# Left and right Dyson orbitals of IP-EOM-CCSD and their sum rule

## Conventions

We use atomic units and a finite basis of real orthonormal spin orbitals $\chi_p(\mathbf x)$, where $\mathbf x$ stands for position and spin. The operators $c_p^\dagger$ and $c_p$ create and annihilate an electron in $\chi_p$. The reference determinant $|0\rangle$ holds $N$ electrons. Indices $i,j,m$ label its occupied orbitals, $a,b,e$ the virtual ones, and $p,q$ either kind. Determinants are classed by their holes (h) and particles (p) relative to $|0\rangle$: $c_i|0\rangle$ is 1h and $c_a^\dagger c_jc_i|0\rangle$ is 2h1p.

The Hamiltonian $H$ is the nonrelativistic electronic one at fixed nuclei. Nuclear repulsion is left out, since it cancels in a vertical ionisation energy.

Coupled-cluster theory with singles and doubles (CCSD) uses the operators

$$T=T_1+T_2=\sum_{ia}t_i^a\,c_a^\dagger c_i+\frac14\sum_{ijab}t_{ij}^{ab}\,c_a^\dagger c_b^\dagger c_jc_i ,$$

$$\Lambda=\Lambda_1+\Lambda_2=\sum_{ia}\lambda_i^a\,c_i^\dagger c_a+\frac14\sum_{ijab}\lambda_{ij}^{ab}\,c_i^\dagger c_j^\dagger c_bc_a .$$

The amplitudes are real, and those with four indices are antisymmetric in $i,j$ and in $a,b$. A bar denotes the similarity transformation $\bar O=e^{-T}Oe^{T}$. In particular, $\bar c_p^{\,\dagger}$ means $e^{-T}c_p^\dagger e^{T}$ and not the adjoint of $\bar c_p$. With $|\mu\rangle$ running over singly and doubly excited determinants, the energy and the amplitudes follow from

$$E=\langle0|\bar H|0\rangle,\qquad \langle\mu|\bar H|0\rangle=0,\qquad \langle0|(1+\Lambda)(\bar H-E)|\mu\rangle=0 .$$

The state has the ket $e^T|0\rangle$ and the bra $\langle0|(1+\Lambda)e^{-T}$. Their overlap is 1 because $\Lambda|0\rangle=0$. The CCSD one-particle density matrix, taken without orbital relaxation, is defined by

$$\gamma_{pq}=\langle0|(1+\Lambda)\,\bar c_p^{\,\dagger}\,\bar c_q|0\rangle . \tag{1}$$

## Problem 1. Removing an electron from the coupled-cluster state

Find $\bar c_q$ for occupied and for virtual $q$. Show that $\bar c_q|0\rangle$ lies in the space spanned by the 1h and 2h1p determinants.

**Solution.** Start from the expansion

$$\bar c_q=c_q+[c_q,T]+\tfrac12[[c_q,T],T]+\dots$$

The operators $c_i$ and $c_a^\dagger$ all anticommute with one another, and each term of $T$ is a product of an even number of them. Any product of such operators therefore commutes with $T$. This gives at once

$$\bar c_i=c_i,\qquad \bar c_a^{\,\dagger}=c_a^\dagger . \tag{2}$$

For a virtual annihilator, the anticommutation rules give

$$[c_e,c_a^\dagger c_i]=\delta_{ea}c_i,\qquad [c_e,c_a^\dagger c_b^\dagger c_jc_i]=(\delta_{ea}c_b^\dagger-\delta_{eb}c_a^\dagger)\,c_jc_i .$$

By the antisymmetry of $t_{ij}^{ab}$, the two terms of the second commutator contribute equally to $[c_e,T_2]$. The whole of $[c_e,T]$ is built from operators of the types $c_i$ and $c_b^\dagger$. It commutes with $T$, and the expansion ends after the first commutator:

$$\bar c_a=c_a+\sum_i t_i^a\,c_i+\frac12\sum_{ijb}t_{ij}^{ab}\,c_b^\dagger c_jc_i . \tag{3}$$

Acting on $|0\rangle$, the first term vanishes, the second gives 1h determinants and the third gives 2h1p determinants. By (2), $\bar c_i|0\rangle$ is a 1h determinant. If $P$ is the orthogonal projector on the 1h plus 2h1p space, then for every $q$

$$P\,\bar c_q|0\rangle=\bar c_q|0\rangle . \tag{4}$$

## Problem 2. Two Dyson orbitals for each ionised state

Equation-of-motion CCSD for ionisation (IP-EOM-CCSD) is the eigenproblem of $\bar H$ in the range of $P$:

$$P\bar H R_k|0\rangle=E_kR_k|0\rangle,\qquad \langle0|L_k\bar HP=E_k\langle0|L_k .$$

Here $R_k$ is a linear combination of the operators $c_i$ and $c_a^\dagger c_jc_i$, and $L_k$ is a linear combination of their adjoints. The ionisation energy is $I_k=E_k-E$. Assume that the matrix of $P\bar HP$, which need not be symmetric, is diagonalisable.

(a) Express $P$ through the eigenvectors.

(b) Define the left and right Dyson amplitudes by

$$d^{\mathrm L}_{kp}=\langle0|(1+\Lambda)\,\bar c_p^{\,\dagger}R_k|0\rangle,\qquad d^{\mathrm R}_{kq}=\langle0|L_k\,\bar c_q|0\rangle , \tag{5}$$

and the Dyson orbitals by $\varphi_k^{\mathrm L}=\sum_pd^{\mathrm L}_{kp}\chi_p$ and $\varphi_k^{\mathrm R}=\sum_qd^{\mathrm R}_{kq}\chi_q$. In this convention "left" and "right" say whether the bra or the ket of the $N$-electron state enters. Show that the norm of either orbital depends on how the eigenvectors are scaled, while their overlap does not.

**Solution.** (a) Collect the right eigenvectors as the columns of a square matrix $\mathbf R$. Diagonalisability makes $\mathbf R$ invertible, and the rows of $\mathbf R^{-1}$ are left eigenvectors. We take these rows as the coefficients of the $L_k$. The identities $\mathbf R^{-1}\mathbf R=\mathbf 1$ and $\mathbf R\mathbf R^{-1}=\mathbf 1$ then read

$$\langle0|L_kR_l|0\rangle=\delta_{kl},\qquad \sum_kR_k|0\rangle\langle0|L_k=P . \tag{6}$$

(b) For any $\nu_k\neq0$, the replacement $R_k\to\nu_kR_k$, $L_k\to L_k/\nu_k$ preserves (6). It multiplies $\varphi_k^{\mathrm L}$ by $\nu_k$ and divides $\varphi_k^{\mathrm R}$ by $\nu_k$. The norm of either nonzero orbital can thus be given any positive value. The factor cancels in the overlap

$$S_k=\int\varphi_k^{\mathrm L}(\mathbf x)\,\varphi_k^{\mathrm R}(\mathbf x)\,d\mathbf x=\sum_pd^{\mathrm L}_{kp}\,d^{\mathrm R}_{kp} , \tag{7}$$

which we call the **pole strength** of state $k$. If an eigenvector is complex, (7) is still taken without complex conjugation, so that $\nu_k$ cancels.

Within a degenerate level the right eigenvectors may be mixed by any invertible matrix, and the left ones then transform with its inverse. The sum of $R_k|0\rangle\langle0|L_k$ over the level is unchanged, and so is the total pole strength of the level.

## Problem 3. The sum rule

Evaluate $\sum_kd^{\mathrm L}_{kp}d^{\mathrm R}_{kq}$ and $\sum_kS_k$, where $k$ runs over all roots of the IP-EOM-CCSD matrix.

**Solution.** Insert the definitions (5) and use the completeness relation (6):

$$\sum_kd^{\mathrm L}_{kp}\,d^{\mathrm R}_{kq}=\langle0|(1+\Lambda)\,\bar c_p^{\,\dagger}\,P\,\bar c_q|0\rangle .$$

By (4) the projector can be removed. What remains is the density matrix (1):

$$\boxed{\;\sum_k\langle0|(1+\Lambda)\,\bar c_p^{\,\dagger}R_k|0\rangle\,\langle0|L_k\,\bar c_q|0\rangle=\gamma_{pq}\;} \tag{8}$$

Multiplying by $\chi_p(\mathbf x)\chi_q(\mathbf x)$ and summing over $p$ and $q$ shows that the products $\varphi_k^{\mathrm L}(\mathbf x)\varphi_k^{\mathrm R}(\mathbf x)$ add up to the CCSD electron density.

The trace of (8) contains the number operator $\hat N=\sum_pc_p^\dagger c_p$. Each term of $T$ creates as many electrons as it annihilates, so $e^{-T}\hat Ne^T=\hat N$. Since $\hat N|0\rangle=N|0\rangle$ and $\langle0|(1+\Lambda)|0\rangle=1$,

$$\boxed{\;\sum_kS_k=\sum_p\gamma_{pp}=N\;} \tag{9}$$

The premises were that $T$ ends at double excitations, that the ionised space contains all 1h and 2h1p determinants, that the matrix is diagonalisable, and that every root is counted, including each spin component. The amplitude equations were not used. Equations (8) and (9) therefore hold for arbitrary amplitudes, provided the same $T$ and $\Lambda$ are used throughout, and satisfying them is no evidence that the amplitudes are converged.

## Problem 4. The role of the 2h1p determinants

(a) Keep $T$ and $\Lambda$, but diagonalise $\bar H$ in the 1h space alone, again assuming diagonalisability. What is the sum of the pole strengths?

(b) Does the bra $\langle0|(1+\Lambda)\bar c_p^{\,\dagger}$ obey a relation like (4)?

**Solution.** (a) Write $P=P_1+P_2$ for the 1h and 2h1p parts. The eigenvectors now resolve $P_1$, so the sum equals $N$ minus the contribution of $P_2$. By (2) and (3), $P_2\bar c_i|0\rangle=0$ and $P_2\bar c_a|0\rangle=[c_a,T_2]|0\rangle$. The last term of (3) also gives $\sum_ac_a^\dagger[c_a,T_2]=2T_2$. Using $\bar c_a^{\,\dagger}=c_a^\dagger$, we find

$$\sum_p\langle0|(1+\Lambda)\bar c_p^{\,\dagger}P_2\bar c_p|0\rangle=2\langle0|\Lambda_2T_2|0\rangle=\frac12\sum_{ijab}\lambda_{ij}^{ab}t_{ij}^{ab} .$$

The pole strengths of the smaller problem add up to

$$\sum_kS_k^{\mathrm{(1h)}}=N-\frac12\sum_{ijab}\lambda_{ij}^{ab}t_{ij}^{ab} . \tag{10}$$

(b) In general it does not. Let $N\ge3$, take three distinct occupied indices $i,j,m$, and apply the bra with $p=m$ to a 3h2p determinant. As in Problem 1, $\bar c_m^{\,\dagger}=c_m^\dagger+[c_m^\dagger,T]$. Each term of the commutator adds at least one particle to the two already present, and $\langle0|(1+\Lambda)$ has no component with three or more particles. The operator $c_m^\dagger$ refills hole $m$, so

$$\langle0|(1+\Lambda)\,\bar c_m^{\,\dagger}\;c_a^\dagger c_b^\dagger c_jc_ic_m|0\rangle=\lambda_{ij}^{ab} .$$

The bra reaches outside the range of $P$ whenever this amplitude is nonzero. These components drop out of (8), because the ket $\bar c_q|0\rangle$ has no 3h2p part to pair with them.

## Problem 5. Two electrons

Let $N=2$. Let $|\Psi\rangle$ be a real, normalised, nondegenerate eigenstate of $H$ in the full two-electron space of the basis, with $w=\langle0|\Psi\rangle\neq0$. Show that for this state the left and right Dyson orbitals can be chosen proportional to each other and that the pole strengths are then nonnegative.

**Solution.** Two electrons admit no triple excitation, so $|\Psi\rangle/w=(1+C_1+C_2)|0\rangle$ with single and double excitation operators $C_1$ and $C_2$. The choice $T_1=C_1$, $T_2=C_2-\tfrac12C_1^2$ gives $e^T|0\rangle=|\Psi\rangle/w$. Then $\bar H|0\rangle=E|0\rangle$, which solves the equations for $T$.

The reference and the $|\mu\rangle$ span the two-electron space. The equations for $\Lambda$ therefore make $\langle0|(1+\Lambda)$ a left eigenvector of $\bar H$ with eigenvalue $E$. Nondegeneracy and the unit overlap of bra and ket fix

$$\langle0|(1+\Lambda)e^{-T}=w\langle\Psi| .$$

The 1h determinants have one electron in an occupied orbital, and the 2h1p determinants have one electron in a virtual orbital. Together they span the one-electron space, on which $\bar H$ is similar to $H$. With real orthonormal one-electron eigenstates $|\Psi_k\rangle$ of $H$, we may take

$$R_k|0\rangle=\nu_k\,e^{-T}|\Psi_k\rangle,\qquad \langle0|L_k=\nu_k^{-1}\langle\Psi_k|e^{T} .$$

Put $f_{kp}=\langle\Psi_k|c_p|\Psi\rangle$. Equation (5) becomes

$$d^{\mathrm L}_{kp}=w\nu_k\,f_{kp},\qquad d^{\mathrm R}_{kp}=\frac{f_{kp}}{w\nu_k},\qquad S_k=\sum_pf_{kp}^2\ge0 . \tag{11}$$

Both orbitals are multiples of $\sum_pf_{kp}\chi_p$, the Dyson orbital of full configuration interaction in this basis. The pole strength is its squared norm.

## Problem 6. CCSD for H₂ in a minimal basis

Place one real s function on each proton and form the normalised even and odd combinations $g$ ($\sigma_g$) and $u$ ($\sigma_u$). With spins $\alpha$ and $\beta$, define

$$|0\rangle=c_{g\alpha}^\dagger c_{g\beta}^\dagger|\mathrm{vac}\rangle,\qquad D=c_{u\alpha}^\dagger c_{u\beta}^\dagger c_{g\beta}c_{g\alpha},\qquad |D\rangle=D|0\rangle .$$

Let $h_g$ and $h_u$ be the diagonal elements of the one-electron Hamiltonian. In charge-density notation let $J_g=(gg|gg)$, $J_u=(uu|uu)$ and $K=(gu|gu)$, with $K>0$. Find $T$ and $\Lambda$ for the lower of the two even states.

**Solution.** The single excitations are odd under inversion, while $H$ and $D$ are even. The choice $T=tD$, $\Lambda=\lambda D^\dagger$ therefore satisfies the singles equations by symmetry.

By the Slater–Condon rules, $|0\rangle$ has the energy $E_0=2h_g+J_g$, $|D\rangle$ has the energy $E_D=2h_u+J_u$, and their coupling is $K$. Define

$$\Delta=\tfrac12(E_D-E_0),\qquad W=\sqrt{\Delta^2+K^2} .$$

Since $D^2=0$, we have $e^{\pm T}=1\pm tD$. In the basis $|0\rangle,|D\rangle$,

$$\bar H=\begin{pmatrix}E_0+Kt&K\\K+2\Delta t-Kt^2&E_0+2\Delta-Kt\end{pmatrix}.$$

The doubles equation sets the lower left element to zero. Its root of lower energy is

$$t=\frac{\Delta-W}{K},\qquad E=E_0+Kt=E_0+\Delta-W . \tag{12}$$

The equation for $\Lambda$ reads $K+\lambda(2\Delta-2Kt)=0$. Using $\Delta-Kt=W$ and $1+t^2=2W(W-\Delta)/K^2$, we obtain

$$\lambda=-\frac{K}{2W}=\frac{t}{1+t^2} . \tag{13}$$

## Problem 7. The σg and σu Dyson orbitals

Find all Dyson orbitals and pole strengths for the state of Problem 6. Verify (8) and (9), and compare the overlaps with the squared norms of the left and of the right orbitals.

**Solution.** Removal of an electron with spin $\tau$ leads to two normalised states of H₂⁺:

$$|g;\tau\rangle=c_{g\tau}|0\rangle,\qquad |u;\tau\rangle=c_{u\tau}|D\rangle .$$

The first is a 1h determinant with its remaining electron in $\sigma_g$. The second is a 2h1p determinant with its remaining electron in $\sigma_u$. The operator $D$ annihilates every one-electron state, so $\bar H=H$ on this space, and symmetry makes the matrix diagonal. We take these unit vectors as both right and left eigenvectors. The ionisation energies are

$$I_g=h_g-E,\qquad I_u=h_u-E . \tag{14}$$

The ket of the neutral molecule is $|0\rangle+t|D\rangle$, and its bra is

$$\langle0|(1+\lambda D^\dagger)(1-tD)=(1-\lambda t)\langle0|+\lambda\langle D| .$$

Applying $c_{g\tau}$ to the ket gives $|g;\tau\rangle$, and applying $c_{u\tau}$ gives $t|u;\tau\rangle$. Conversely, $c_{g\tau}^\dagger|g;\tau\rangle=|0\rangle$ and $c_{u\tau}^\dagger|u;\tau\rangle=|D\rangle$. All other amplitudes vanish by spin or inversion symmetry. For either spin,

$$\varphi_g^{\mathrm R}=\chi_{g\tau},\qquad \varphi_g^{\mathrm L}=(1-\lambda t)\,\chi_{g\tau},\qquad \varphi_u^{\mathrm R}=t\,\chi_{u\tau},\qquad \varphi_u^{\mathrm L}=\lambda\,\chi_{u\tau} .$$

These have the form (11) with $w=(1+t^2)^{-1/2}$ and $\nu_k=1$. By (12) and (13), the pole strengths per spin are

$$S_g=1-\lambda t=\frac12\left(1+\frac{\Delta}{W}\right),\qquad S_u=\lambda t=\frac12\left(1-\frac{\Delta}{W}\right). \tag{15}$$

Now evaluate $\gamma$ directly between the bra and the ket. It is diagonal, with the element $1-\lambda t$ for each $g$ spin orbital and $\lambda t$ for each $u$ spin orbital, in agreement with (8). Each pole strength here equals an occupation number. The four roots together give $2(S_g+S_u)=2$, which is (9).

With the chosen scaling, the squared norms of the four right orbitals add up to $2(1+t^2)$ and those of the four left orbitals to $2/(1+t^2)$. For $t\neq0$ neither sum equals the electron number.

## Problem 8. Following the dissociation of H₂

As a model, put the normalised Gaussian $(2\zeta/\pi)^{3/4}e^{-\zeta r^2}$ on each proton, where $r$ is the distance from that proton. Use an assumed exponent $\zeta$ = 0.4 $a_0^{-2}$ at every bond length $\ell$. Find the pole strengths and ionisation energies as functions of $\ell$, the bond length at which the $\sigma_u$ channel carries a quarter of the total strength, and the limit $\ell\to\infty$.

Use the following electrostatic results. A unit Gaussian charge with exponent $\eta$ produces at distance $y$ the potential

$$F_\eta(y)=\frac{\operatorname{erf}(\sqrt\eta\,y)}{y},\qquad F_\eta(0)=2\sqrt{\eta/\pi} .$$

Two such charges, each with exponent $2\zeta$ and with centres $y$ apart, have the interaction energy $F_\zeta(y)$.

**Solution.** Call the two functions $A$ and $B$. Their overlap is $s=e^{-\zeta\ell^2/2}$. The densities $A^2$ and $B^2$ are unit Gaussian charges of exponent $2\zeta$ on the protons, and $AB$ is $s$ times such a charge at the midpoint. The kinetic integral between $A$ and $B$ is $-\tfrac12$ times the Laplacian of $s$ with respect to their separation, which gives $\tfrac12\zeta(3-\zeta\ell^2)s$.

The energy of an isolated model atom is $\varepsilon=\tfrac32\zeta-F_{2\zeta}(0)$. The one-electron integrals are

$$h_{AA}=\varepsilon-F_{2\zeta}(\ell),\qquad h_{AB}=s\left[\tfrac12\zeta(3-\zeta\ell^2)-2F_{2\zeta}(\ell/2)\right].$$

The distinct two-electron integrals are

$$U=(AA|AA)=F_\zeta(0),\qquad V=(AA|BB)=F_\zeta(\ell),$$

$$X=(AA|AB)=sF_\zeta(\ell/2),\qquad Y=(AB|AB)=s^2U .$$

Insert $g,u=(A\pm B)/\sqrt{2(1\pm s)}$, with the upper sign for $g$:

$$h_{g,u}=\frac{h_{AA}\pm h_{AB}}{1\pm s},\qquad J_{g,u}=\frac{U+V\pm4X+2Y}{2(1\pm s)^2},\qquad K=\frac{U-V}{2(1-s^2)} .$$

Since $F_\zeta$ decreases with distance, $K>0$ as Problem 6 requires. Equations (12) to (15) give the following values for the model. The quantities $\Delta$ and $K$ are in hartree, and the pole strengths are per spin.

| $\ell/a_0$ | $\Delta$ | $K$ | $t$ | $\lambda$ | $S_g$ | $S_u$ | $I_g$ (eV) | $I_u$ (eV) |
|---|---|---|---|---|---|---|---|---|
| 1.4 | 0.6248 | 0.1378 | -0.109 | -0.108 | 0.988 | 0.012 | 14.35 | 32.69 |
| 2.0 | 0.4226 | 0.1569 | -0.180 | -0.174 | 0.969 | 0.031 | 11.96 | 24.36 |
| 3.0 | 0.2084 | 0.1967 | -0.397 | -0.343 | 0.864 | 0.136 | 10.30 | 16.16 |
| 4.0 | 0.0840 | 0.2323 | -0.702 | -0.470 | 0.670 | 0.330 | 10.37 | 12.61 |
| 5.0 | 0.0223 | 0.2568 | -0.917 | -0.498 | 0.543 | 0.457 | 10.87 | 11.45 |
| 7.0 | 0.0004 | 0.2854 | -0.999 | -0.500 | 0.501 | 0.499 | 11.13 | 11.14 |

The $\sigma_u$ channel carries the fraction $S_u$ of the total strength. This is 1.2 % at the shortest bond length listed, and it grows from row to row. By the sum rule, the $\sigma_g$ channel loses what the $\sigma_u$ channel gains. According to (15), $S_u=\tfrac14$ requires $\Delta/W=\tfrac12$, that is $\Delta=K/\sqrt3$. The model meets this condition at $\ell$ = 3.60 $a_0$.

As $\ell\to\infty$, the overlap $s$ and the deviations of the error functions from 1 vanish faster than any power of $1/\ell$. Up to such terms,

$$h_g=h_u=\varepsilon-\frac1\ell,\qquad J_g=J_u=\frac12\left(U+\frac1\ell\right),\qquad K=\frac12\left(U-\frac1\ell\right).$$

Hence $\Delta\to0$ while $K$ stays finite, so $t\to-1$ and $\lambda\to-\tfrac12$. To the same accuracy $E=2\varepsilon-1/\ell$. Both ionisation energies tend to that of the model atom, $-\varepsilon$ = 11.14 eV.

In this limit the squared norms of the right Dyson orbitals add up to 4 and those of the left ones to 1. The 1h space alone would recover $2-2\lambda t\to1$ by (10), missing the half of the strength that belongs to the 2h1p state $\sigma_u$. The overlaps of left and right orbitals in the 1h plus 2h1p space obey

$$S_g\to\tfrac12,\qquad S_u\to\tfrac12,\qquad 2(S_g+S_u)=2=N\ \text{ at every bond length.}$$

Compared with the summed overlaps of the left and right Dyson orbitals, which stay at $N=2$, the summed squared norms drift apart as the bond stretches, the right ones towards 4 and the left ones towards 1 (plotted for $\zeta$ = 0.4 $a_0^{-2}$ and the scaling $\nu_k=1$). The constant total is shared between $2S_g$ and $2S_u$, and the $\sigma_u$ channel reaches a quarter of it at the marked length $\ell$ = 3.60 $a_0$. Since $2S_g=2-2\lambda t=2/(1+t^2)$, one curve shows the $\sigma_g$ strength, the sum recovered by the 1h space alone and the sum of the left squared norms.

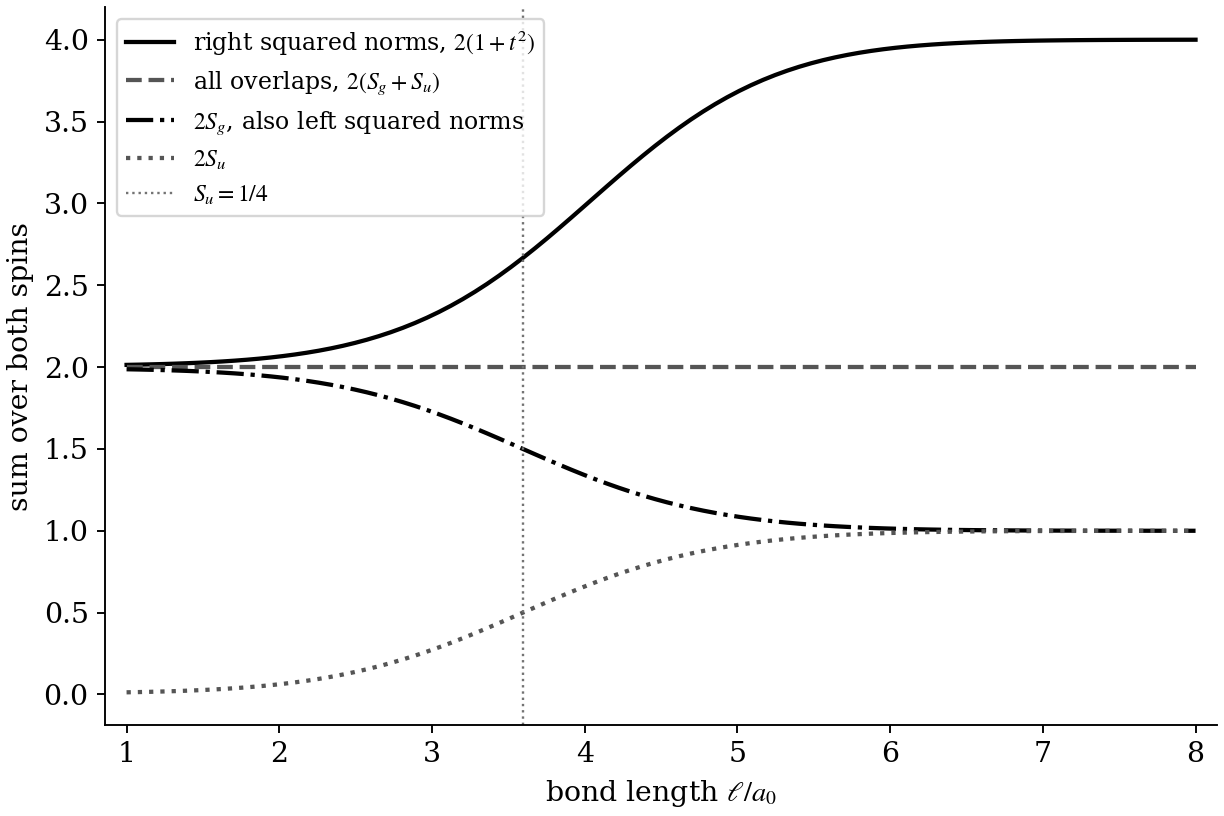

